\section*{Nuclear quadrupole Hamiltonian: two derivations}

\subsection*{Target and conventions}

I want the spin Hamiltonian of a nucleus of spin $I\ge 1$ whose charge density sits in an inhomogeneous electric field. I use SI units, $e>0$ for the proton charge, and dimensionless spin operators with $[I_x,I_y]=\mathrm{i}I_z$. The origin is the centre of the nucleus, $V(\mathbf r)$ is the potential of all charges outside it, and
\begin{equation}
V_{ij}=\left.\frac{\partial^2 V}{\partial x_i\,\partial x_j}\right|_{0},\qquad i,j\in\{x,y,z\}.
\end{equation}
No external charge lies inside the nucleus, so Laplace's equation gives $V_{xx}+V_{yy}+V_{zz}=0$. The nuclear quadrupole moment $Q$ is defined in the stretched state $|I,I\rangle$, with charge density $\rho_{II}$:
\begin{equation}
eQ=\int \rho_{II}(\mathbf r)\,(3z^2-r^2)\,d^3r .
\label{eq:Q}
\end{equation}

The tensor $V_{ij}$ is real and symmetric, so I can choose its principal axes as $x,y,z$. I label them by $|V_{zz}|\ge|V_{yy}|\ge|V_{xx}|$ and, for $V_{zz}\ne0$, define
\begin{equation}
eq=V_{zz},\qquad \eta=\frac{V_{xx}-V_{yy}}{V_{zz}} .
\end{equation}
Together with the zero trace this gives
\begin{equation}
V_{xx}=-\frac{1-\eta}{2}V_{zz},\qquad V_{yy}=-\frac{1+\eta}{2}V_{zz}.
\label{eq:pa}
\end{equation}
The condition $|V_{yy}|\ge|V_{xx}|$ reads $|1+\eta|\ge|1-\eta|$, hence $\eta\ge0$. The condition $|V_{zz}|\ge|V_{yy}|$ then reads $1+\eta\le2$, hence $\eta\le1$.

The result to be derived is
\begin{equation}
H_Q=\frac{e^2qQ}{4I(2I-1)}\left[3I_z^2-I(I+1)+\eta\,(I_x^2-I_y^2)\right],
\qquad C_Q=\frac{e^2qQ}{h}.
\label{eq:HQ}
\end{equation}

\subsection*{Route 1: Taylor expansion and the Wigner--Eckart theorem}

\paragraph{Expansion.} Let $\hat\rho(\mathbf r)$ be the operator of the nuclear charge density. The electrostatic energy operator is
\begin{equation}
W=\int\hat\rho\,V\,d^3r
=ZeV(0)+\sum_i V_i\int\hat\rho\,x_i\,d^3r
+\frac12\sum_{ij}V_{ij}\int\hat\rho\,x_ix_j\,d^3r+\dots
\end{equation}
with $V_i=\partial V/\partial x_i$ at the origin and $Z$ the proton number. I keep terms through second order and take matrix elements within one nuclear multiplet of spin $I$ and definite parity. The first term is a constant. The second contains an operator odd under inversion, so its matrix elements between states of the same parity vanish. The third is the one I need.

Because $\sum_i V_{ii}=0$, I may subtract a multiple of $\delta_{ij}$ from $x_ix_j$ without changing the sum. With
\begin{equation}
\hat Q_{ij}=\int\hat\rho\,(3x_ix_j-\delta_{ij}r^2)\,d^3r
\end{equation}
the second-order term becomes
\begin{equation}
H_Q=\frac16\sum_{ij}V_{ij}\hat Q_{ij}.
\label{eq:sixth}
\end{equation}

\paragraph{Reduction to spin operators.} The operators $\hat Q_{ij}$ form a symmetric traceless tensor, and its five independent components are the components of an irreducible tensor operator of rank 2. The same holds for
\begin{equation}
S_{ij}=\frac32(I_iI_j+I_jI_i)-\delta_{ij}I(I+1),
\end{equation}
whose trace is $3I(I+1)-3I(I+1)=0$. By the Wigner--Eckart theorem the matrix elements of both tensors within the multiplet are one common set of Clebsch--Gordan coefficients times a reduced matrix element. For $I\ge1$ the tensor $S_{ij}$ is not zero, so there is one constant $K$ with $\hat Q_{ij}=K S_{ij}$ inside the multiplet.

I fix $K$ in the stretched state. By \eqref{eq:Q} the expectation value of $\hat Q_{zz}$ there is $eQ$, and
\begin{equation}
\langle I,I|S_{zz}|I,I\rangle=3I^2-I(I+1)=I(2I-1),
\end{equation}
so that
\begin{equation}
K=\frac{eQ}{I(2I-1)} .
\end{equation}

\paragraph{Assembly.} I insert $\hat Q_{ij}=KS_{ij}$ into \eqref{eq:sixth}. The $\delta_{ij}$ part meets the zero trace of $V_{ij}$ and drops out. The two orderings of $I_iI_j$ contribute equally because $V_{ij}$ is symmetric. This leaves
\begin{equation}
H_Q=\frac{eQ}{2I(2I-1)}\sum_{ij}V_{ij}I_iI_j .
\label{eq:cart}
\end{equation}
In the principal axes, \eqref{eq:pa} turns the sum into
\begin{equation}
\sum_{ij}V_{ij}I_iI_j
=V_{zz}\left[I_z^2-\frac12(I_x^2+I_y^2)+\frac{\eta}{2}(I_x^2-I_y^2)\right].
\end{equation}
With $I_x^2+I_y^2=I(I+1)-I_z^2$ the bracket equals half of $3I_z^2-I(I+1)+\eta(I_x^2-I_y^2)$. Multiplying by the prefactor and setting $V_{zz}=eq$ gives \eqref{eq:HQ}.

\paragraph{Small spin.} A rank-2 operator has nonzero matrix elements within a multiplet of spin $I$ only if $2\le 2I$. For $I=0$ and $I=1/2$ every $\hat Q_{ij}$ therefore vanishes in the multiplet, and \eqref{eq:sixth} gives $H_Q=0$. The quotient in \eqref{eq:HQ} is not to be used there, since $K$ was found by dividing by $I(2I-1)$.

\subsection*{Route 2: energies of oriented nuclei}

Here I do not use the Wigner--Eckart theorem. I compute the energy of a nucleus whose spin points along an arbitrary unit vector $\mathbf n$, and then show that these energies determine the whole operator.

\paragraph{Energy of an oriented nucleus.} Let the external charges be $c_k$ at positions $\mathbf R_k=R_k\hat{\mathbf R}_k$ outside the nucleus. For $r<R_k$,
\begin{equation}
\frac{1}{|\mathbf R_k-\mathbf r|}=\sum_{l=0}^{\infty}\frac{r^l}{R_k^{l+1}}P_l(\hat{\mathbf r}\cdot\hat{\mathbf R}_k),
\qquad P_2(u)=\frac{3u^2-1}{2}.
\end{equation}
The $l=0$ term is a constant, the $l=1$ term vanishes by parity, and $H_Q$ is the operator that the $l=2$ term induces in the multiplet.

Let $|\mathbf n\rangle$ be the state with $(\mathbf n\cdot\mathbf I)|\mathbf n\rangle=I|\mathbf n\rangle$. A rotation about $\mathbf n$ multiplies it by a phase, so its charge density $\rho_{\mathbf n}$ is axially symmetric about $\mathbf n$. Let $\alpha$ be the angle between $\mathbf r$ and $\mathbf n$, $\beta$ the angle between $\mathbf R_k$ and $\mathbf n$, and $\varphi$ the azimuth of $\mathbf r$ about $\mathbf n$, measured from the plane of $\mathbf n$ and $\mathbf R_k$. Then
\begin{equation}
\hat{\mathbf r}\cdot\hat{\mathbf R}_k=\cos\alpha\cos\beta+\sin\alpha\sin\beta\cos\varphi .
\end{equation}
The average of its square over $\varphi$ is $\cos^2\alpha\cos^2\beta+\frac12\sin^2\alpha\sin^2\beta$, and inserting this into $P_2$ gives
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}P_2(\hat{\mathbf r}\cdot\hat{\mathbf R}_k)\,d\varphi
=P_2(\cos\alpha)\,P_2(\cos\beta).
\end{equation}
The density $\rho_{\mathbf n}$ is a rotated copy of $\rho_{II}$, so definition \eqref{eq:Q} gives $\int\rho_{\mathbf n}r^2P_2(\cos\alpha)\,d^3r=eQ/2$. The quadrupole energy of the oriented nucleus is
\begin{equation}
\langle\mathbf n|H_Q|\mathbf n\rangle
=\frac{eQ}{2}\sum_k\frac{c_k}{4\pi\varepsilon_0R_k^3}P_2(\mathbf n\cdot\hat{\mathbf R}_k).
\end{equation}
Differentiating the Coulomb potential of the same charges twice at the origin gives
\begin{equation}
V_{ij}=\sum_k\frac{c_k}{4\pi\varepsilon_0R_k^3}\left(3\hat R_{k,i}\hat R_{k,j}-\delta_{ij}\right),
\end{equation}
and therefore
\begin{equation}
\langle\mathbf n|H_Q|\mathbf n\rangle=\frac{eQ}{4}\sum_{ij}V_{ij}n_in_j
=\frac{eQV_{zz}}{8}\left[3n_z^2-1+\eta(n_x^2-n_y^2)\right].
\label{eq:En}
\end{equation}
The last form uses \eqref{eq:pa} and $n_x^2+n_y^2=1-n_z^2$.

\paragraph{An operator with these energies.} In $|\mathbf n\rangle$ the squared spin component along $\mathbf n$ has the value $I^2$. The two perpendicular components share $I(I+1)-I^2=I$ equally by axial symmetry. Hence
\begin{equation}
\frac12\langle\mathbf n|I_iI_j+I_jI_i|\mathbf n\rangle
=I^2n_in_j+\frac I2(\delta_{ij}-n_in_j)
=\frac{I(2I-1)}{2}n_in_j+\frac I2\delta_{ij},
\end{equation}
which gives
\begin{equation}
\langle\mathbf n|3I_z^2-I(I+1)+\eta(I_x^2-I_y^2)|\mathbf n\rangle
=\frac{I(2I-1)}{2}\left[3n_z^2-1+\eta(n_x^2-n_y^2)\right].
\end{equation}
For $I\ge1$ I multiply by $eQV_{zz}/[4I(2I-1)]$ and recover \eqref{eq:En}. The operator in \eqref{eq:HQ} thus has the right energy for every direction $\mathbf n$.

\paragraph{Uniqueness.} Let $D$ be the difference between the true $H_Q$ and the operator in \eqref{eq:HQ}. Then $\langle\mathbf n|D|\mathbf n\rangle=0$ for all $\mathbf n$, and I must show $D=0$. With $I_-=I_x-\mathrm{i}I_y$ and a complex number $\zeta$, consider
\begin{equation}
|\zeta)=e^{\zeta I_-}|I,I\rangle=\sum_{k=0}^{2I}\binom{2I}{k}^{1/2}\zeta^k\,|I,I-k\rangle .
\end{equation}
For $\zeta=\tan(\theta/2)\,e^{\mathrm{i}\phi}$ this is an unnormalised $|\mathbf n\rangle$ with polar angles $(\theta,\phi)$. To see this I use
\begin{equation}
e^{-\zeta I_-}I_ze^{\zeta I_-}=I_z-\zeta I_-,\qquad
e^{-\zeta I_-}I_+e^{\zeta I_-}=I_++2\zeta I_z-\zeta^2I_- .
\end{equation}
With $t=\tan(\theta/2)$, the transformed $\mathbf n\cdot\mathbf I$ acts on $|I,I\rangle$ as
\begin{equation}
I(\cos\theta+t\sin\theta)
+e^{\mathrm{i}\phi}\left[\frac{\sin\theta}{2}(1-t^2)-t\cos\theta\right]I_- .
\end{equation}
The first bracket is 1 and the second is 0, so $|\zeta)$ is an eigenvector of $\mathbf n\cdot\mathbf I$ with eigenvalue $I$.

Write $D_{kl}=\langle I,I-k|D|I,I-l\rangle$. The vanishing energies now read
\begin{equation}
0=(\zeta|D|\zeta)=\sum_{k,l}\binom{2I}{k}^{1/2}\binom{2I}{l}^{1/2}D_{kl}\,t^{k+l}e^{\mathrm{i}(l-k)\phi}
\end{equation}
for all $t\ge0$ and all $\phi$. The numbers $k+l$ and $l-k$ fix $k$ and $l$, so each term is a different product of a power of $t$ and a Fourier factor. These products are linearly independent, every $D_{kl}$ is zero, and \eqref{eq:HQ} follows.

\paragraph{Small spin.} For $I=0$ the density is spherical and \eqref{eq:Q} gives $Q=0$. For $I=1/2$ every operator is $a+\mathbf b\cdot\mathbf I$, with the expectation value $a+\mathbf b\cdot\mathbf n/2$. Equation \eqref{eq:En} is even in $\mathbf n$, so $\mathbf b=0$. Its average over all directions is zero because $V_{ij}$ is traceless, so $a=0$. Taking a field with $V_{zz}\neq0$, I conclude that $Q=0$.

\subsection*{Check of the constant on an orbital model}

I take a charge $e$ on a sphere of radius $a$ in the orbital multiplet $l=2$, so that $I=2$. In the stretched state $\langle3\cos^2\theta-1\rangle=-4/7$, hence $Q=-4a^2/7$. In an axial field the quadrupole energy operator is $eV_{zz}a^2(3\cos^2\theta-1)/4$. For $m=0$ the average $\langle3\cos^2\theta-1\rangle$ is $+4/7$, and the direct energy is $eV_{zz}a^2/7$. Formula \eqref{eq:HQ} gives $-eQV_{zz}/4$ for $m=0$, which is the same energy, with the same sign.

\subsection*{Site symmetry and a spin-5/2 model oxide}

\paragraph{Cubic site.} Twofold rotations about the three cube axes force the off-diagonal $V_{ij}$ to vanish. A threefold rotation about a body diagonal permutes $x,y,z$ and makes the diagonal elements equal. Their sum is zero, so $V_{ij}=0$ and $H_Q=0$ for every $I$.

\paragraph{Threefold axis.} Let $z$ be the axis. A rotation by $2\pi/3$ multiplies $V_{xz}+\mathrm{i}V_{yz}$ and $V_{xx}-V_{yy}+2\mathrm{i}V_{xy}$ by phases different from 1. Invariance makes both vanish, so $z$ is a principal axis and $\eta=0$ for $V_{zz}\neq0$.

I apply this to a model gate oxide with a spin-5/2 nucleus on a threefold axis and an assumed coupling constant $C_Q$ of 2.4 MHz. Equation \eqref{eq:HQ} is then diagonal in $m$:
\begin{equation}
\frac{E_m}{h}=\frac{C_Q}{4I(2I-1)}\left[3m^2-I(I+1)\right],
\end{equation}
\begin{equation}
\frac{E_{\pm1/2}}{h}=-\frac{C_Q}{5},\qquad
\frac{E_{\pm3/2}}{h}=-\frac{C_Q}{20},\qquad
\frac{E_{\pm5/2}}{h}=\frac{C_Q}{4}.
\end{equation}
An oscillating magnetic field perpendicular to $z$ couples through $I_x$ and $I_y$, which change $m$ by one. The two zero-field resonance frequencies are $3C_Q/20$, or 0.360 MHz, between $|m|=1/2$ and $3/2$, and $3C_Q/10$, or 0.720 MHz, between $|m|=3/2$ and $5/2$. They are in the ratio 1:2, whatever the value of $C_Q$.

The plot below shows how the two spacings between neighbouring energy levels of a spin-5/2 nucleus would change with $\eta$ in \eqref{eq:HQ}, with $C_Q$ held at 2.4 MHz. The threefold site is the left edge, $\eta=0$. As $\eta$ increases, the smaller spacing grows and the larger one shrinks, until they meet at $\eta=1$.

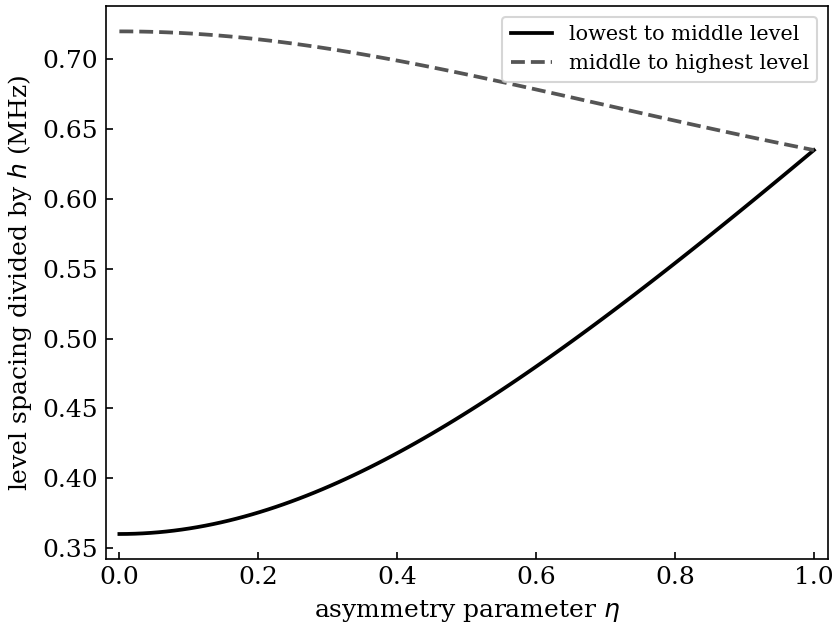

\subsection*{What each route assumes}

\paragraph{Both routes.} The surrounding charges supply a fixed potential and lie outside the nucleus. The nucleus stays in one multiplet of spin $I$ and definite parity, so the interaction enters to first order. Electric multipoles above the quadrupole are dropped.

\paragraph{Route 1.} The potential has a Taylor expansion about the nuclear centre and obeys Laplace's equation there. The reduction to spin operators rests on the Wigner--Eckart theorem for rank 2, and one matrix element, that of the stretched state, sets the scale.

\paragraph{Route 2.} The potential is a sum of Coulomb potentials, expanded in Legendre polynomials. The reduction rests on the axial symmetry of the stretched state about its own spin direction, and on the proof that the energies of all oriented states fix an operator in the multiplet.